# Appendix A. Silicon consumption in the displacement growth of a refractory metal

In displacement growth a gaseous hexafluoride $\mathrm{MF_6}$ is reduced by solid silicon. The metal M stays behind as a film, and the fluorine carries silicon away as a gaseous fluoride $\mathrm{SiF}_y$. The *consumption ratio* $r$ is the thickness of silicon removed divided by the thickness of metal grown.

## A.1 Premises and conventions

A planar silicon layer of initial thickness $L$ lies on a buried oxide and is exposed to the gas over an area $A$. The $z$ axis is normal to the layer, points into the gas and has its origin at the initial silicon surface. Exposure begins at time $t=0$. At time $t$ the metal has thickness $w(t)$ and a thickness $s(t)$ of silicon has been consumed. Both are counted positive and start from zero, so that $r=s/w$ for $w>0$. Amounts of substance are in moles, and the molar volume of a solid is its molar mass divided by its mass density.

The derivation rests on five premises.

- **P1, reactants.** The hexafluoride is the sole source of metal and of fluorine, and the silicon layer is the sole reductant. Hexafluoride that leaves unreacted is not counted.
- **P2, products.** Each molecule that reacts leaves its metal atom in the film, and all its fluorine departs as $\mathrm{SiF}_y$ with one fixed $y$ in the range $1\le y\le4$. The film retains neither silicon nor fluorine.
- **P3, geometry.** The film and the consumed region are uniform slabs of the same area $A$ with sharp boundaries. The film stays in contact with the unreacted silicon, which is at rest. No silicon is supplied from outside the area $A$, and the oxide is inert.
- **P4, density.** Silicon and metal are free of voids and have constant molar volumes $V_{\mathrm{Si}}$ and $V_{\mathrm M}$.
- **P5, no storage.** The amounts of reactants and products in transit through the film are set to zero.

The balances below apply as long as silicon is available, that is, for $s\le L$.

## A.2 The balanced reaction

By P1 and P2 the net reaction involves four species. Per mole of hexafluoride it has the form

$$\mathrm{MF_6}+\nu_{\mathrm{Si}}\,\mathrm{Si}\;\longrightarrow\;\nu_{\mathrm M}\,\mathrm M+\nu_{\mathrm P}\,\mathrm{SiF}_y ,$$

with three unknown coefficients. Conservation of metal, fluorine and silicon atoms gives, in that order,

$$1=\nu_{\mathrm M},\qquad 6=y\,\nu_{\mathrm P},\qquad \nu_{\mathrm{Si}}=\nu_{\mathrm P}. \tag{A1}$$

The first equation fixes the yield of metal. The second gives $\nu_{\mathrm P}=6/y$, and the third transfers this value to the silicon, because each product molecule holds one silicon atom. The solution is therefore unique:

$$\mathrm{MF_6}+\frac{6}{y}\,\mathrm{Si}\;\longrightarrow\;\mathrm M+\frac{6}{y}\,\mathrm{SiF}_y . \tag{A2}$$

Oxidation numbers lead to the same coefficient. With fluorine assigned $-1$, the metal goes from $+6$ to $0$ and takes up six electrons, while each silicon atom goes from $0$ to $+y$ and gives up $y$ electrons. One metal atom thus requires $6/y$ silicon atoms.

For $y=4$ and $y=2$, Eq. (A2) reads

$$\mathrm{MF_6}+\tfrac32\,\mathrm{Si}\longrightarrow\mathrm M+\tfrac32\,\mathrm{SiF_4}, \tag{A3}$$

$$\mathrm{MF_6}+3\,\mathrm{Si}\longrightarrow\mathrm M+3\,\mathrm{SiF_2}. \tag{A4}$$

Subtracting (A3) from (A4) leaves $3/2$ times the reaction $\mathrm{Si}+\mathrm{SiF_4}\rightarrow2\,\mathrm{SiF_2}$. In its balance, the difluoride channel is the tetrafluoride channel followed by an etching step that removes silicon and deposits no metal.

## A.3 From amounts to thicknesses

Let $J(t)\ge0$ be the amount of hexafluoride that reacts per unit area and unit time. No rate law is needed at this stage. In an interval $\mathrm dt$ the amount $AJ\,\mathrm dt$ reacts. By (A2) and P5, the film gains $AJ\,\mathrm dt$ moles of metal in the same interval, and the silicon layer loses $(6/y)AJ\,\mathrm dt$ moles.

By P3 the corresponding changes of volume are $A\,\mathrm dw$ and $A\,\mathrm ds$. By P4 these volumes contain $A\,\mathrm dw/V_{\mathrm M}$ and $A\,\mathrm ds/V_{\mathrm{Si}}$ moles. Equating the two expressions for each amount and cancelling $A$ gives

$$\frac{\mathrm dw}{\mathrm dt}=V_{\mathrm M}J,\qquad \frac{\mathrm ds}{\mathrm dt}=\frac6y\,V_{\mathrm{Si}}J. \tag{A5}$$

The factors multiplying $J$ are constant, so both equations integrate in terms of one quantity, the amount reacted per unit area, $N(t)=\int_0^tJ(t')\,\mathrm dt'$. With $w(0)=s(0)=0$,

$$w=V_{\mathrm M}N,\qquad s=\frac6y\,V_{\mathrm{Si}}N. \tag{A6}$$

Division eliminates $N$ and gives the consumption ratio:

$$\boxed{\,r=\frac sw=\frac6y\,\frac{V_{\mathrm{Si}}}{V_{\mathrm M}}\,} \tag{A7}$$

The factor $6/y$ counts silicon atoms per metal atom, and the factor $V_{\mathrm{Si}}/V_{\mathrm M}$ converts this count into a ratio of volumes. Since $J$ has cancelled, (A7) holds under P1–P5 for any history of the growth rate, and whether the reaction takes place above or below the film. Temperature and pressure can affect $r$ through $y$ and the molar volumes, but not through the rate. For the channels (A3) and (A4), labelled by their values of $y$,

$$r_4=\frac32\,\frac{V_{\mathrm{Si}}}{V_{\mathrm M}},\qquad r_2=3\,\frac{V_{\mathrm{Si}}}{V_{\mathrm M}}=2r_4. \tag{A8}$$

## A.4 Positions of the boundaries

The unreacted silicon is at rest, so the metal–silicon interface lies at $z_{\mathrm i}=-s$. The film sits on this interface, and its outer surface lies at $z_{\mathrm o}=z_{\mathrm i}+w$. Inserting $s=rw$ gives

$$z_{\mathrm i}=-rw,\qquad \delta\equiv-z_{\mathrm o}=(r-1)\,w, \tag{A9}$$

where $\delta$ is the recess of the metal surface below the initial silicon surface. The recess is positive for $r>1$, which by (A7) means $V_{\mathrm M}<(6/y)V_{\mathrm{Si}}$. Because $y\le4$, the condition $V_{\mathrm M}<\tfrac32V_{\mathrm{Si}}$ is sufficient for a recess with any of the products admitted by P2.

The silicon consumed is $s=w+\delta$. Substituting this into (A7) and solving for $y$ yields

$$y=6\,\frac{V_{\mathrm{Si}}}{V_{\mathrm M}}\,\frac{w}{w+\delta}, \tag{A10}$$

so the film thickness and the recess together determine the fluorine content of the product.

## A.5 A mixture of the two fluorides

Premise P2 is now widened to let (A3) and (A4) run side by side. Let $f$, with $0\le f\le1$, be the fraction of the fluorine that leaves as $\mathrm{SiF_2}$. One mole of hexafluoride supplies $6f$ moles of fluorine atoms to this channel and $6(1-f)$ moles to the other. The amounts of the two products are then

$$n_2=\frac{6f}{2}=3f,\qquad n_4=\frac{6(1-f)}{4}=\frac32(1-f)$$

per mole of metal. Their sum, $\tfrac32(1+f)$, is the amount of silicon consumed and replaces $6/y$ in (A5). For constant $f$ the steps of Section A.3 give

$$r=r_4\,(1+f). \tag{A11}$$

The mole fraction $x$ of $\mathrm{SiF_2}$ among the silicon fluorides, and their mean number $\bar y$ of fluorine atoms per molecule, are

$$x=\frac{n_2}{n_2+n_4}=\frac{2f}{1+f},\qquad \bar y=2x+4(1-x)=\frac{4}{1+f}. \tag{A12}$$

Hence $6/\bar y=\tfrac32(1+f)$, and (A7) keeps its form with $\bar y$ in place of $y$. In terms of the gas composition the ratio is $r=2r_4/(2-x)$, which is not linear in $x$. Averaging $r_4$ and $r_2$ with mole fractions as weights would give $r_4(1+x)$ and overstate the ratio by $r_4\,x(1-x)/(2-x)$.

If $f$ changes during growth, (A11) applies to each increment: $\mathrm ds/\mathrm dw=r_4[1+f(w)]$. Integration over the film thickness gives

$$s=r_4\,(1+\bar f)\,w,\qquad \bar f=\frac1w\int_0^wf(w')\,\mathrm dw'. \tag{A13}$$

The mean $\bar f$ of a function with values between 0 and 1 lies in the same interval. For any history of the mixture, therefore,

$$r_4\,w\le s\le2r_4\,w. \tag{A14}$$

## A.6 Hydrogen, retained silicon and voids

The same bookkeeping extends to a case in which P1, P2 and P4 are relaxed. Let hydrogen act as a second reductant and remove a fraction $\eta$ of the fluorine as HF. Let the film have the composition $\mathrm{MSi}_\kappa$, with all of its silicon drawn from the layer and with molar volume $V_{\mathrm D}$ per formula unit. Let voids occupy a fraction $\phi$ of the film volume. All these parameters are taken as constant.

Of the six fluorine atoms of each molecule, $6\eta$ leave as HF and require $3\eta$ molecules of hydrogen. The other $6(1-\eta)$ remove $6(1-\eta)/y$ silicon atoms, and a further $\kappa$ silicon atoms enter the film. The balanced reaction is

$$\mathrm{MF_6}+\Big[\kappa+\frac{6(1-\eta)}{y}\Big]\mathrm{Si}+3\eta\,\mathrm{H_2}\longrightarrow\mathrm{MSi}_\kappa+\frac{6(1-\eta)}{y}\,\mathrm{SiF}_y+6\eta\,\mathrm{HF}.$$

The solid part of the film has volume $(1-\phi)w$ per unit area, so $N=(1-\phi)w/V_{\mathrm D}$. The consumed thickness is $NV_{\mathrm{Si}}$ times the coefficient of silicon, whence

$$r=(1-\phi)\Big[\kappa+\frac{6(1-\eta)}{y}\Big]\frac{V_{\mathrm{Si}}}{V_{\mathrm D}}. \tag{A15}$$

For $\eta=\kappa=\phi=0$ and $V_{\mathrm D}=V_{\mathrm M}$ this reduces to (A7). For a void-free film of pure metal, hydrogen multiplies the ratio by $1-\eta$.

## A.7 Criterion for full consumption

Return to a void-free metal film grown without hydrogen, with the two products of Section A.5. Since $\mathrm ds/\mathrm dw\ge r_4>0$, the consumed thickness rises strictly with $w$ and reaches $L$ at a single metal thickness $w^*$. At that point the film rests on the oxide, and growth stops because no reductant is left. For constant $f$, and for arbitrary histories by (A14), respectively,

$$w^*=\frac Lr=\frac{L}{r_4(1+f)},\qquad \frac{L}{2r_4}\le w^*\le\frac{L}{r_4}. \tag{A16}$$

A target thickness $w_0$ therefore falls into one of three ranges.

1. For $w_0<L/(2r_4)$, silicon remains whatever the mixture.
2. For $w_0\ge L/r_4$, the layer is fully consumed at or before the target, whatever the mixture.
3. Between these limits the outcome depends on the mixture.

In the third range, with constant $f$, the remaining thickness $L-r_4(1+f)w_0$ is positive for

$$f<f_{\mathrm c}=\frac{L}{r_4w_0}-1. \tag{A17}$$

If hydrogen is admitted, (A15) multiplies the upper bound in (A14) by $1-\eta$. Silicon then remains for any mixture of the two fluorides provided that $(1-\eta)r_2w_0<L$, or

$$\eta>\eta_{\mathrm c}=1-\frac{L}{r_2w_0}. \tag{A18}$$

## A.8 Time to full consumption

Converting $w^*$ into an exposure time requires a rate law. As an additional premise, let the hexafluoride cross the film with a constant effective diffusivity $D$ and react at the buried interface at the first-order rate $J=kC_{\mathrm i}$, where $C_{\mathrm i}$ is its concentration there. Its concentration at the outer surface is held at the ideal-gas value $C=p/(RT)$, with $p$ its partial pressure, $T$ the temperature and $R$ the gas constant. The products escape without hindering the reaction, and neither $k$ nor $D$ depends on $f$.

By P5 the flux is the same at every depth in the film. Fick's law then gives a linear concentration profile, and the diffusive flux equals the reaction rate:

$$J=\frac{D\,(C-C_{\mathrm i})}{w}=kC_{\mathrm i}.$$

Solving for the interface concentration gives $C_{\mathrm i}=C/(1+kw/D)$, and so

$$J=\frac{C}{1/k+w/D}. \tag{A19}$$

With this flux the first of Eqs. (A5) separates as $(1/k+w/D)\,\mathrm dw=V_{\mathrm M}C\,\mathrm dt$. Integration from $w=0$ at $t=0$ yields

$$t(w)=\frac{1}{V_{\mathrm M}C}\Big(\frac wk+\frac{w^2}{2D}\Big). \tag{A20}$$

This time is finite for every finite $w$, so under this rate law the layer is fully consumed at $t^*=t(w^*)$.

Changing the product from $\mathrm{SiF_4}$ to $\mathrm{SiF_2}$ halves $w^*$, which halves the linear term of (A20) and quarters the quadratic term. Let $u=kL/(2Dr_4)$ be the ratio of the quadratic to the linear term at $w=L/r_4$. The exhaustion times of the two channels are then related by

$$\frac{t_2^*}{t_4^*}=\frac{1/2+u/4}{1+u}=\frac14+\frac{1}{4(1+u)}. \tag{A21}$$

Their ratio falls from $1/2$ under reaction control ($u\to0$) to $1/4$ under diffusion control ($u\to\infty$).

## A.9 Numerical illustration: a silicon-on-insulator contact

Consider a model contact in which $\mathrm{WF_6}$ is to grow 10 nm of tungsten on a silicon-on-insulator layer 30 nm thick, at 600 K and a partial pressure of 1 Pa. The molar volumes are assumed to be 12 cm³/mol for the silicon and 9.5 cm³/mol for the metal. The rate constant $k$ is assumed to be 0.5 m/s and the diffusivity $D$ to be 2.0 × 10⁻⁹ m²/s. All results that follow belong to the model with these assumed parameters.

The ratio $V_{\mathrm{Si}}/V_{\mathrm M}$ is 1.26. By (A8), each nanometre of metal consumes 1.9 nm of silicon if the product is $\mathrm{SiF_4}$ and 3.8 nm if it is $\mathrm{SiF_2}$. The gas concentration is 2.00 × 10⁻⁴ mol/m³, and by (A20) the target thickness takes 23.6 s if the silicon lasts. Equations (A11), (A12), (A16) and (A20) give the following values.

| $f$ | $\bar y$ | $r$ | Silicon required, $rw_0$ (nm) | $w^*$ (nm) | $t^*$ (s) |
|---|---|---|---|---|---|
| 0 | 4 | 1.89 | 18.9 | 15.8 | 49.5 |
| 1/2 | 8/3 | 2.84 | 28.4 | 10.6 | 25.7 |
| 1 | 2 | 3.79 | 37.9 | 7.92 | 16.5 |

With $\mathrm{SiF_4}$ as the product, the target is reached with 11.1 nm of silicon left, and the metal surface is recessed by 8.95 nm. With $\mathrm{SiF_2}$, the silicon required exceeds the silicon present. Growth then stops after 16.5 s, with 7.92 nm of metal resting on the oxide and its surface 22.1 nm below the initial silicon surface. These opposite outcomes follow from $r_4w_0<L<r_2w_0$, so they persist for any ratio $V_{\mathrm{Si}}/V_{\mathrm M}$ strictly between 1.0 and 2.0.

The target thus lies in the third range of Section A.7. By (A17) the layer is fully consumed once the fraction of fluorine leaving as $\mathrm{SiF_2}$ reaches 0.583, which by (A12) corresponds to a mole fraction of 0.737 among the silicon fluorides. To leave silicon under the model contact for any mixture of the two products, displacement growth must end before 16.5 s, with less than 7.92 nm of metal. To reach the full 10 nm with the same guarantee, hydrogen must by (A18) remove more than 20.8 % of the fluorine.

A kink in each growth curve $w(t)$ marks the moment $t^*$ at which the 30 nm of silicon run out, here for the model contact without hydrogen at 600 K and 1 Pa. Until then all three mixtures follow the same law (A20), so the product decides only where growth stops. The plateau $w^*$ lies above the 10 nm target for $f=0$, clears it narrowly at 10.6 nm for $f=1/2$, and falls short of it for $f=1$.

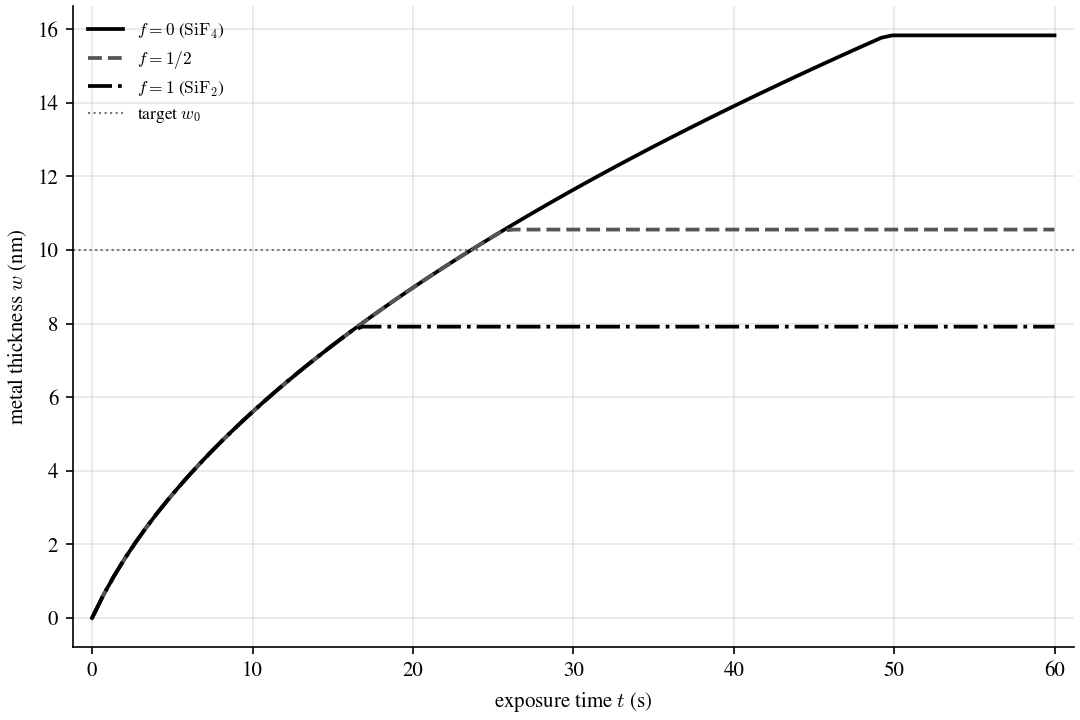

